How much reflectivity does a tin film cost an EUV collector, and where does the exponential formula come from?

Question

Tin debris from the plasma source settles on the collector mirror, and I want to convert a film thickness d into a loss of reflectivity. I am interested in the outer zone, where light of wavelength λ = 13.5 nm arrives at 30° from the normal. The formula I have says that a uniform, weakly reflecting film multiplies the reflectivity by

    exp(−8πkd/(λ cos ψ)),

where k is the extinction coefficient of the film and ψ is the propagation angle from the normal inside it. How does this follow from Maxwell's equations? Why is the factor 8π, and why does the multilayer under the film not appear? And what does "weakly reflecting" have to mean if I want to use the formula for a film about a nanometre thick?

Answer

The exponential is the attenuation of the intensity on one trip down through the film and one trip back. The full reflectivity contains a second factor, due to interference with the waves reflected by the film itself. That factor tends to 1 when the film's own reflection becomes small compared with the wave returning from the mirror. I will solve the boundary problem, separate the two factors, bound the second one, and then work out what it does to a very thin film.

1. Premises and conventions

(a) The light is a monochromatic plane wave of vacuum wavelength λ and time dependence exp(−iωt). Write K = 2π/λ. It arrives at an angle θ from the normal, with 0 ≤ θ < π/2, through a buffer gas whose refractive index is taken as 1.

(b) The illuminated patch is treated as flat and laterally uniform. The z axis points into the mirror, and x–z is the plane of incidence. The gas fills z < 0, the film fills 0 < z < d, and the mirror begins at z = d.

(c) The film is linear, homogeneous, isotropic and non-magnetic, with sharp faces. Its complex refractive index is n + ik, with k > 0 and n > sin θ, and its relative permittivity is ε = (n + ik)². With the time dependence in (a), positive k means absorption.

(d) The mirror is a stack of plane, linear, isotropic, non-magnetic layers on a substrate, and the film does not alter it. For each polarisation the clean mirror has an amplitude reflection coefficient

    r₀ = a exp(iφ),    0 < a < 1,

measured from the gas side and referred to the mirror's top surface. Its clean reflectivity is R₀ = a².

The coated mirror has an amplitude coefficient r, referred to z = 0, and a reflectivity R = |r|². We want R/R₀.

2. The waves in the film

Let U stand for the field component perpendicular to the plane of incidence: the electric field for s polarisation and the magnetic field for p polarisation. All reflection coefficients below are ratios of amplitudes of U.

The boundary conditions must hold at every x, so the field in every layer carries the same factor exp(iKx sin θ) as the incident wave. With this factor removed, the wave equation in the film is

    U″ + K²w²U = 0,    w² = ε − sin²θ,    (1)

where a prime means ∂/∂z. The imaginary part of w² is 2nk, which is positive, so we can choose the root

    w = u + iv,    u > 0,  v > 0.

The general solution is

    U = A₊ exp(iKwz) + A₋ exp(−iKwz).

The first term travels towards the mirror and decays on its way there. The second travels back and decays on its way out.

Maxwell's equations require the tangential electric and magnetic fields to be continuous. One of them is U. By the curl equations the other is proportional to U′ for s polarisation and to U′/ε for p polarisation. So define V = U′/(iK) for s and V = U′/(iKε) for p, with the local permittivity in each medium. Then U and V are both continuous, and in the film

    V = Y [A₊ exp(iKwz) − A₋ exp(−iKwz)],

    Y = w for s,    Y = w/ε for p.

In the gas ε = 1, and Y is replaced by cos θ for both polarisations. If at some plane the ratio of the returning wave to the ingoing wave is b, these expressions give

    V/U = Y (1 − b)/(1 + b).    (2)

Matching the fields at an interface therefore amounts to equating V/U on its two sides.

Apply this first to the surface of an infinitely thick film, where b = 0 inside. The reflection coefficient ρ of that surface satisfies cos θ (1 − ρ)/(1 + ρ) = Y, so

    ρ = (cos θ − Y)/(cos θ + Y).    (3)

The real part of Y is u for s and u(|w|² + sin²θ)/|ε|² for p. Both are positive, so |ρ| < 1. Inserting Y in (3), multiplying above and below by the denominator and using w² = ε − sin²θ gives

    ρₛ = (1 − ε)/(cos θ + w)²,

    ρₚ = (ε − 1)(ε cos²θ − sin²θ)/(ε cos θ + w)².

Both are proportional to ε − 1. At a fixed angle they vanish as the index of the film approaches 1.

3. The coated mirror

Inside the mirror the field obeys a linear second-order equation, and the substrate carries no wave coming from behind. This fixes the field in the stack up to an overall factor. The ratio V/U at the top of the stack is therefore a property of the mirror at the given λ and θ, and it is the same with and without the film. Evaluating it for the clean mirror with (2) gives

    Yₘ = cos θ (1 − r₀)/(1 + r₀).

This is how the whole multilayer reduces to the single complex number r₀.

Now add the film, and let b be the ratio of returning to ingoing wave just inside it at z = d. Continuity requires Y(1 − b)/(1 + b) = Yₘ. Solving for b and substituting Y = cos θ (1 − ρ)/(1 + ρ) gives

    b = (Y − Yₘ)/(Y + Yₘ) = (r₀ − ρ)/(1 − ρr₀).

The coefficient b differs from r₀ because the mirror is now seen from inside the film.

Going from z = d back to z = 0 multiplies the returning wave by exp(iKwd) and the ingoing wave by exp(−iKwd). Their ratio just inside the top face is thus bX, where

    X = exp(2iKwd),    |X| = exp(−2Kvd).    (4)

Continuity at z = 0 requires

    cos θ (1 − r)/(1 + r) = Y (1 − bX)/(1 + bX),

whose solution is r = (ρ + bX)/(1 + ρbX). Insert b and multiply above and below by 1 − ρr₀:

    r = (Pr₀ + Q)/(S − Qr₀),    (5)

    P = X − ρ²,    Q = ρ(1 − X),    S = 1 − ρ²X.

No approximation has been made beyond premises (a) to (d). At d = 0 we have X = 1, Q = 0 and P = S, so r = r₀. As d → ∞ we have X → 0, so r → ρ, the reflection from the film alone.

4. Separating attenuation from interference

If ρ is set to zero, (5) becomes r = r₀X: the wave crosses the film, reflects from the mirror and crosses the film again. To isolate the remainder, subtract r₀X from (5) over the common denominator

    D = S − Qr₀ = 1 − ρr₀(1 − X) − ρ²X.

The terms without ρ cancel in the numerator, which leaves

    ρ(1 − X)(1 + r₀²X) − ρ²r₀(1 − X²).

Since 1 − X² = (1 − X)(1 + X), the factor ρ(1 − X) can be taken out. Hence r = r₀X(1 + η), with

    η = ρ(1 − X)[1 + r₀²X − ρr₀(1 + X)]/(r₀XD).    (6)

Taking the squared modulus and using (4) gives

    R/R₀ = exp(−4Kvd) |1 + η|².    (7)

The first factor contains neither the mirror nor the polarisation. Both enter through η.

5. The attenuation in terms of k and the angle in the film

Define the angle ψ by Snell's law with the real part of the index:

    n sin ψ = sin θ.

It is a real angle because n > sin θ. Then n² − sin²θ = n²cos²ψ, and the real and imaginary parts of w² = (n + ik)² − sin²θ read

    u² − v² = n²cos²ψ − k²,    uv = nk.    (8)

As k → 0 these give u → n cos ψ. The normal to the wavefronts in the film points along (sin θ, u) in the x–z plane, so in this limit it makes the angle ψ with the z axis. This identifies ψ as the propagation angle. The second equation in (8) then gives v to first order in k:

    v₀ = k/cos ψ.

We can bound the error of replacing v by v₀. Eliminating u from (8) gives f(v) = n²cos²ψ − k², where f(t) = n²k²/t² − t² decreases for t > 0. At t = v₀,

    f(v₀) = n²cos²ψ − k²/cos²ψ ≤ f(v),

so v ≤ v₀. Putting this into the first equation of (8) gives

    u² ≤ n²cos²ψ + k²tan²ψ = (1 + δ) n²cos²ψ,

    δ = k²tan²ψ/(n²cos²ψ).

Since v = nk/u, an upper bound on u is a lower bound on v, and altogether

    v₀/√(1 + δ) ≤ v ≤ v₀.    (9)

Because 1/√(1 + δ) ≥ 1 − δ/2, the value v lies below v₀ by at most the fraction δ/2, which is of second order in k.

With v₀ in place of v, the exponent in (7) becomes 4Kv₀d = 8πkd/(λ cos ψ). Call the resulting factor T:

    T = exp(−8πkd/(λ cos ψ)) = exp(−d/L),    L = λ cos ψ/(8πk).    (10)

This is your formula. The 8π is the product of 2π from the wavenumber, 2 from squaring the amplitude and 2 from crossing the film twice. Equivalently, a wave exp(iK(n + ik)s) loses intensity along its path s as exp(−4πks/λ), and the path down and back has length 2d/cos ψ.

6. What "weakly reflecting" has to mean

Apply the triangle inequality to the square bracket in (6) and to D. This gives |η| ≤ B, where

    B = |ρ| |1 − X| [1 + a²|X| + |ρ|a(1 + |X|)] / {a|X| [1 − |ρ|a|1 − X| − |ρ|²|X|]},    (11)

provided the square bracket in the denominator is positive. If B < 1, then |1 + η| lies between 1 − B and 1 + B. By (9), exp(−4Kvd) lies between T and T exp(δd/(2L)). Combining these with (7) gives

    (1 − B)² T ≤ R/R₀ ≤ (1 + B)² T exp(δd/(2L)).    (12)

To see what makes B small, introduce

    μ = |ρ|/(a|X|).

This is the amplitude reflected by the film surface divided by the amplitude that returns from the mirror after two crossings. In (11) use a < 1, |X| ≤ 1, |1 − X| ≤ 2 and |ρ| ≤ μ. As long as 2μ + μ² < 1, the result is

    B ≤ 4μ(1 + μ)/(1 − 2μ − μ²),

which vanishes with μ. We have therefore proved the following statement. Under premises (a) to (d),

    R/R₀ ≈ exp(−8πkd/(λ cos ψ))    when |ρ| ≪ a|X| and δd/L ≪ 1,    (13)

with the error bounded by (12). In particular, the ratio of the two sides tends to 1 if ε → 1 while kd/λ, θ and r₀ are held fixed.

Three consequences follow. First, under these conditions the factor is the same for every mirror, which is why the multilayer does not appear in your formula. Second, it is the same for s and p, so it also applies to an incoherent mixture of the two when each meets the conditions. Third, "weakly reflecting" is a condition on the film and the mirror together. Since |X| falls with thickness, a given film violates it once it is thick enough, and R then approaches |ρ|² while R₀T goes to zero.

7. A very thin film

Inequality (12) controls the relative error of R. When d is small, the loss 1 − R/R₀ is itself small, and its relative error is a separate matter. Indeed 1 − X is then proportional to d, so η is of first order in d, just as d/L is. To compare them, calculate the initial slope of ln R.

Write r = r₀X + r₀Xη, with η from (6). At d = 0 we have X = 1, ∂X/∂d = 2iKw and D = 1 − ρ². The second term contains the factor 1 − X, which vanishes there, so its derivative comes from that factor. Thus at d = 0

    ∂r/∂d = 2iKw [r₀ − ρ(1 + r₀² − 2ρr₀)/(1 − ρ²)]
          = 2iKw [r₀(1 + ρ²) − ρ(1 + r₀²)]/(1 − ρ²).

For the rest of this section take s polarisation. Equation (3) with Y = w gives

    (1 + ρ²)/(1 − ρ²) = (cos²θ + w²)/(2w cos θ),

    ρ/(1 − ρ²) = (cos²θ − w²)/(4w cos θ).

Substituting these and using w² − cos²θ = ε − 1, we find

    ∂r/∂d = 2iKr₀ cos θ + iK(ε − 1)(1 + r₀)²/(2 cos θ).

The first term changes the phase of r and leaves its modulus unchanged. The second contains the square of 1 + r₀, which is the electric field at the surface of the clean mirror for unit incident amplitude.

Define the initial loss rate Γ = −∂(ln R)/∂d at d = 0. Since ln R = 2 Re ln r,

    Γ = (K/cos θ) Im[(ε − 1)(1 + r₀)²/r₀].    (14)

The exponential law (10) would give ΓL = 1. Compare this with two mirrors for which (1 + r₀)²/r₀ is real, so that Im ε = 2nk can be taken outside. For φ = 0 the standing wave in front of the mirror has a maximum at the surface, and r₀ = a. For φ = π it has a minimum there, and r₀ = −a. With L = cos ψ/(4Kk), equation (14) gives

    ΓL = (n cos ψ/cos θ)(1 + a)²/(2a)      for φ = 0,

    ΓL = −(n cos ψ/cos θ)(1 − a)²/(2a)     for φ = π.    (15)

As ε → 1 the common prefactor tends to 1. The first value then exceeds 2, while the second is negative, meaning that the reflectivity initially rises. Making ρ small therefore does not bring the initial slope to 1/L. For the loss caused by a very thin film, the phase φ has to be supplied and (5) used.

8. The average over the mirror's phase

The exponential has a further meaning that holds for thin films too. Consider a set of mirrors with the same a and with φ uniformly distributed between 0 and 2π. Rewrite (5) as

    r/r₀ = (P/S) [1 + Q/(Pr₀)] / [1 − Qr₀/S].

Suppose |Q| < a|P| and a|Q| < |S|. The logarithms of the two square brackets can then be expanded in uniformly convergent power series. The first contains the powers exp(−imφ) and the second the powers exp(imφ), with m = 1, 2, 3, …, and each of these averages to zero. The mean of ln(R/R₀) is therefore ln|P/S|², and the geometric mean of R/R₀ is

    G = |P/S|² = exp(−4Kvd) |(1 − ρ²/X)/(1 − ρ²X)|².    (16)

The terms of first order in ρ have dropped out, and so has a. The attenuation factor in (7) is thus the geometric mean of R/R₀ over the mirror's phase, up to a correction of second order in ρ.

9. Numerical illustration: the outer collector zone

Take λ = 13.5 nm, θ = 30° and s polarisation. Represent the tin deposit by a model film with the assumed constants n = 0.94 and k = 0.07, and the collector by a model mirror with the assumed clean reflectivity R₀ = 0.64, so that a = 0.80. The phase φ is left as a parameter. The results below belong to this model and are not measured properties of tin or of a collector.

Snell's law gives ψ = 32.1° and cos ψ = 0.847. The first-order value v₀ = 0.08266 compares with v = 0.08254 from (1), within the allowed fraction δ/2 = 0.15%. The decay length in (10) is

    L = λ cos ψ/(8πk) = 6.50 nm.

A film of thickness 1 nm therefore has T = 0.857. According to the exponential law, it lowers the reflectivity from 0.64 to 0.549.

Equation (3) gives |ρ| = 0.0645 for the film surface. The table lists T from (10), the geometric mean G from (16) and the bound B from (11). The last four columns give R/R₀ from the full expression (5) at four phases of the mirror.

    d (nm)   T       G       B       φ = 0   φ = π/2   φ = π   φ = 3π/2
    0.5      0.926   0.932   0.054   0.865   0.930     1.003   0.934
    1.0      0.857   0.867   0.108   0.747   0.889     1.000   0.852
    2.0      0.735   0.747   0.209   0.572   0.869     0.943   0.666
    5.0      0.463   0.459   0.319   0.480   0.715     0.467   0.276

In every row the conditions for (12) and (16) are met, the four values of R/R₀ lie within the bounds (12), and G is close to T: the largest relative difference between them is 1.7%. The spread between the phases is the interference factor of (7). For the initial slope, (15) gives ΓL = 1.86 with a field maximum at the surface and ΓL = −0.023 with a field minimum there.

Finally, allow a relative reflectivity loss of 10%. Inverting (10) gives the permitted thickness

    d = L ln(R₀/R) = 0.68 nm.

Solving (5) for the same loss gives 0.36 nm for the model mirror with φ = 0 and 2.4 nm for the one with φ = π. The exponential law's 0.68 nm lies between these two thicknesses.

The exponential law (10) is compared below with the full expression (5) at four phases of the mirror, as a function of film thickness, for s polarisation with λ = 13.5 nm, θ = 30°, n = 0.94, k = 0.07 and R₀ = 0.64. For φ = 0 the reflectivity at first falls faster than the law predicts, while for φ = π it hardly changes over the first nanometre. These two curves therefore cross the horizontal line, which marks a loss of 10%, on opposite sides of the exponential.

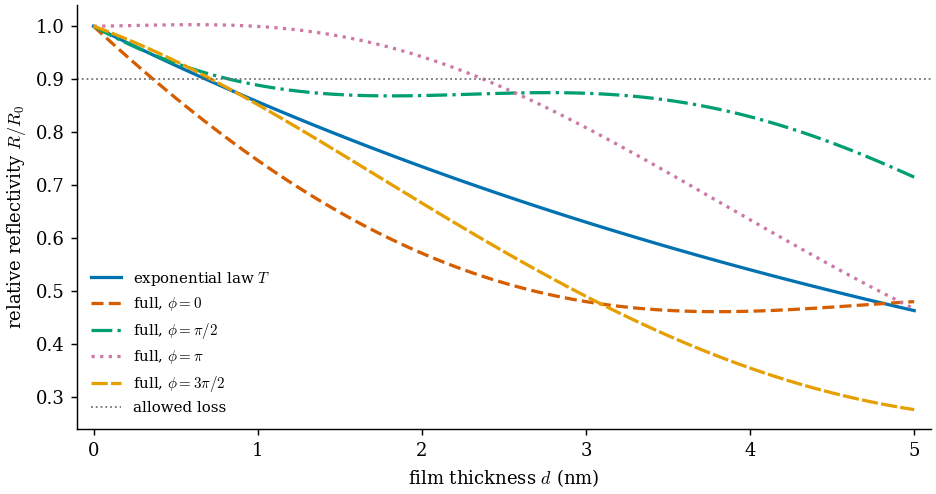

